**The constrained-search minimiser for a power-law density: scaling and limits**

**Existence**

Let ρ ≥ 0 have ∫ρ = N and √ρ in H¹(ℝ³). Let T be the kinetic energy and W the Coulomb repulsion of N electrons. Then the infimum of ⟨T + W⟩ over normalised antisymmetric Ψ with density ρ is attained.

The Harriman–Lieb determinants supply a Ψ with density ρ and finite kinetic energy, and Hardy's inequality makes its repulsion finite. So the infimum is finite. Take a minimising sequence Ψⱼ. Since W ≥ 0, it is bounded in H¹, and a subsequence converges weakly to some Ψ. By Rellich's theorem the convergence is strong in L² on bounded sets. The fixed density controls the rest: the probability that at least one electron lies outside the ball of radius R obeys

P(R) ≤ ∫_{r>R} ρ d³r,

the same bound for every j, and it vanishes as R → ∞. No mass escapes, so Ψⱼ → Ψ strongly in L²(ℝ³ᴺ). Norm and antisymmetry pass to the limit. The densities converge in L¹, so Ψ has density ρ. Weak lower semicontinuity of T and Fatou's lemma for W give ⟨T + W⟩ at Ψ no larger than the infimum. Hence Ψ is a minimiser. The proof also holds within the singlet states, which form a closed subspace.

**The density and its scaling**

From here on N = 2, the state is a singlet with symmetric spatial function Ψ(r₁,r₂), and ρ = 2n with

n(r) = (4/π²) a⁻³ (1 + r²/a²)⁻³.

The tail falls as r⁻⁶, so ∫ρ e^{κr} d³r diverges for every κ > 0. An eigenfunction of a Coulomb Hamiltonian with fixed nuclei, at an energy below the essential spectrum, has a density for which this integral is finite for some κ > 0. No such bound state has the density ρ. The minimiser exists nevertheless, since √ρ lies in H¹.

The quantities ħ, m, e²/(4πε₀) and a form one dimensionless group, λ = a/a₀, with a₀ the Bohr radius. Putting Ψ(r₁,r₂) = a⁻³Ψ̃(r₁/a, r₂/a) gives

F = (ħ²/ma²) Φ(λ), Φ(λ) = min ⟨T̃ + λW̃⟩,

where T̃ = −½(∇₁² + ∇₂²), W̃ = 1/r₁₂, and the density is that of a = 1. Lengths below are in units of a unless a unit is given, and the tildes are dropped. As a minimum of functions linear in λ, Φ is concave.

**Small λ: the compressed density**

The Hoffmann-Ostenhof inequality gives ⟨T⟩ ≥ ½∫|∇√ρ|² d³r = 27/16. Equality requires ∇₁Ψ = Ψ ∇₁ ln√n(r₁), and likewise for electron 2. Up to a phase, this leaves the product √n(r₁)√n(r₂). Its repulsion follows from the charge fraction within r,

Q(r) = (2/π)[arctan r + r(r² − 1)/(1 + r²)²],

as ⟨W⟩ = ∫₀^∞ Q²/r² dr = 5/(2π). The product is a trial function, so Φ(λ) ≤ 27/16 + 5λ/(2π).

For the reverse estimate let Ψ_λ be the minimiser at λ. As λ → 0 its kinetic energy tends to 27/16. The compactness argument above makes a subsequence of any such family converge in L² to a state with ⟨T⟩ = 27/16, which is the product. Fatou's lemma gives lim inf ⟨W⟩_λ ≥ 5/(2π), and Φ(λ) ≥ 27/16 + λ⟨W⟩_λ. Therefore

Φ(λ) = 27/16 + 5λ/(2π) + o(λ), λ → 0.

**Large λ: the leading term**

Define

u(r) = ½[r/(1 + r²) − arctan r] + π/8, u′(r) = −1/(r + 1/r)².

For radii r and s, 1/r₁₂ ≥ 1/(r + s). The function g(r,s) = 1/(r + s) − u(r) − u(s) has ∂g/∂s = 1/(s + 1/s)² − 1/(r + s)², which is negative for s < 1/r and positive for s > 1/r. Since u(r) + u(1/r) = 1/(r + 1/r), the minimum of g over s is zero. Hence

h(r₁,r₂) = 1/r₁₂ − u(r₁) − u(r₂) ≥ 0,

and every admissible Ψ has ⟨W⟩ ≥ 2∫n u d³r = 4/(3π). Together with the kinetic inequality, for every λ > 0,

27/16 + 4λ/(3π) ≤ Φ(λ) ≤ 27/16 + 5λ/(2π).

Equality ⟨W⟩ = 4/(3π) would confine |Ψ|² to the set h = 0, where r₂ = −r₁/r₁². This set has measure zero in ℝ⁶, so no wave function reaches the value.

**Large λ: an upper bound on the correction**

Stereographic projection sends n to the uniform probability on the unit sphere S³, with fourth coordinate x = (1 − r²)/(1 + r²) = cos θ. If the images of r₁ and r₂ are separated by the angle π − δ, then

1/r₁₂ = √[(1 + x₁)(1 + x₂)] / [2 cos(δ/2)].

Take Ψ = √n(r₁)√n(r₂) G(δ) with (2/π)∫₀^π G² sin²δ dδ = 1. By rotational symmetry of S³, integrating |Ψ|² over r₂ returns n(r₁), whatever G is.

For the repulsion, fix δ and average over orientations. With x₂ = −cos θ cos δ + c sin θ sin δ and c uniform on [−1, 1], the c integral gives the mean of 1/r₁₂ as

w(δ) = 4/[3π sin δ cos(δ/2)] × ∫₀^π sin θ cos(θ/2) [sin³((θ+δ)/2) − |sin((θ−δ)/2)|³] dθ.

Splitting the integral at θ = δ yields

w(δ) = (1/π)[1 + δ(2 − cos δ)/(3 sin δ)] = 4/(3π) + 2δ²/(9π) + O(δ⁴).

For the kinetic energy, the cross terms between ∇√n and ∇G integrate to zero, because ∫n(r₂)G² d³r₂ does not depend on r₁. The projection stretches lengths by 2/(1 + r²), so

⟨T⟩ = 27/16 + κ⟨G′²⟩, κ = ∫ 4n/(1 + r²)² d³r = 5/4,

where ⟨·⟩ on the right is the average with weight (2/π) sin²δ.

Choose G proportional to exp(−βδ²/2). For large β the weight sin²δ may be replaced by δ² at leading order, so ⟨δ²G²⟩ → 3/(2β). The λ-dependent cost above 4λ/(3π) becomes (3/2)[5β/4 + 2λ/(9πβ)]. It is least at β = √(8λ/(45π)), which gives

Φ(λ) ≤ 4λ/(3π) + c₊√λ + o(√λ), c₊ = √(5/(2π)) = 0.892.

**Large λ: a lower bound on the correction**

Because ⟨u(r₁) + u(r₂)⟩ = 4/(3π), the excess Φ − 4λ/(3π) equals ⟨T + λh⟩ at the minimiser. Assign half of λh to each electron's kinetic energy. For fixed r₁ ≠ 0, the operator −½∇₂² + ½λh(r₁,·) has a ground energy e_λ(r₁) ≥ 0, so the excess is at least 2∫n e_λ d³r.

As a function of r₂, h has one zero, at radius s = 1/r₁, and stays above a positive constant outside any neighbourhood of it. Its second derivatives there are

- radial: 2s/(1 + s²)³;
- transverse, twice: s/(1 + s²)³.

The semiclassical harmonic theorem for a single nondegenerate minimum gives e_λ/√λ → (2 + √2)√s / [2√2 (1 + s²)^{3/2}]. The map r → 1/r preserves the radial distribution of n, so Fatou's lemma leads to

lim inf [Φ − 4λ/(3π)]/√λ ≥ c₋ = (1 + √2)(8/π) B(7/4, 11/4) = 0.781,

with B the beta function. Thus the correction is of order √λ, and its coefficient is bracketed by c₋ and c₊. In energy units the large-a form is F = E_h[4/(3πλ) + O(λ^{−3/2})], with E_h the hartree.

**Crossovers in the length a**

Each regime ends, by the convention used here, where its correction equals its leading term.

- From small λ: 5λ/(2π) = 27/16 at λ = 27π/40, or a = 0.112 nm.
- From large λ: c√λ = 4λ/(3π) at λ = (3πc/4)². With c between c₋ and c₊, this is a = 0.179 to 0.234 nm.

The two-sided bound on Φ gives these energies for chosen values of a:

a (nm) | λ | lower bound on F (eV) | upper bound on F (eV)
0.01 | 0.189 | 1350 | 1400
0.1 | 1.89 | 19.0 | 24.3
1 | 18.9 | 0.740 | 1.27
10 | 189 | 0.0624 | 0.116

At a = 10 nm the correlated trial function, with β = √(8λ/(45π)) and its integrals done numerically over the full range of δ, lowers the upper bound to 0.0711 eV.

The plot below shows the bounds on Φ/λ, which is F in units of e²/(4πε₀a), against a for the two-electron singlet, with β = √(8λ/(45π)) in the correlated trial function at every a. The bounds lie close together at small a, where the kinetic energy dominates. At large a the product bound levels off above 4/(3π), while the correlated bound and the lower bound both approach that value.

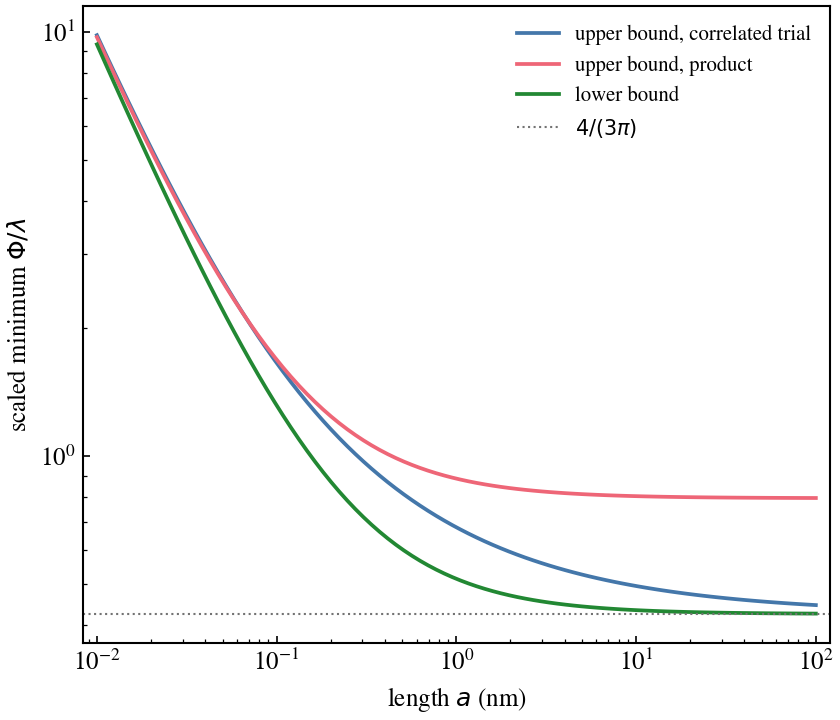

**The cutoff radius R**

The fraction of n outside R is M(R) = 1 − Q(R), and M(R) = Q(1/R). Its two regimes are

M = 1 − 16R³/(3π) + O(R⁵), R → 0;
M = [16/(3πR³)][1 − 9/(5R²) + O(R⁻⁴)], R → ∞.

They meet at R = 1, where M = ½. To guarantee P(R) ≤ ε for every admissible Ψ it suffices that 2M(R) = ε. For small ε this gives

R = R₀ − 3/(5R₀) + O(R₀⁻³), R₀ = [32/(3πε)]^{1/3}.

For ε = 0.01, solving 2M(R) = ε gives R = 6.89 in units of a, or 68.9 nm when a = 10 nm. This radius does not depend on λ: the density alone fixes the tightness.

**The tail exponent**

Replace n by a normalised density proportional to (1 + r²)^{−s−3/2}, with s > 0. The case above is s = 3/2. The least kinetic energy, in units of ħ²/(ma²), is

t(s) = 3s(3 + 2s)/[2(5 + 2s)].

Its limits at fixed a are

t = (9/10)s + (6/25)s² + O(s³), s → 0;
t = (3/2)s − 3/2 + O(1/s), s → ∞.

The ratio t/s rises from 9/10 to 3/2 and is midway at s = 5/2, which marks the crossover.

The outer fraction behaves as C(s)R^{−2s} at large R, with C(s) = 2Γ(s + 3/2)/[√π Γ(s + 1)]. The leading cutoff radius is therefore [2C(s)/ε]^{1/(2s)}. For s = 0.1 and ε = 0.01 it is 4.28 × 10¹¹ in units of a. As s → 0 the normalisation constant Γ(s + 3/2)/[π^{3/2}Γ(s)] vanishes, so the fraction inside any fixed ball tends to zero. A minimiser exists for each s > 0, but no single cutoff radius serves the whole family. At s = 0 the density is no longer integrable, and the premise that supplied tightness is lost.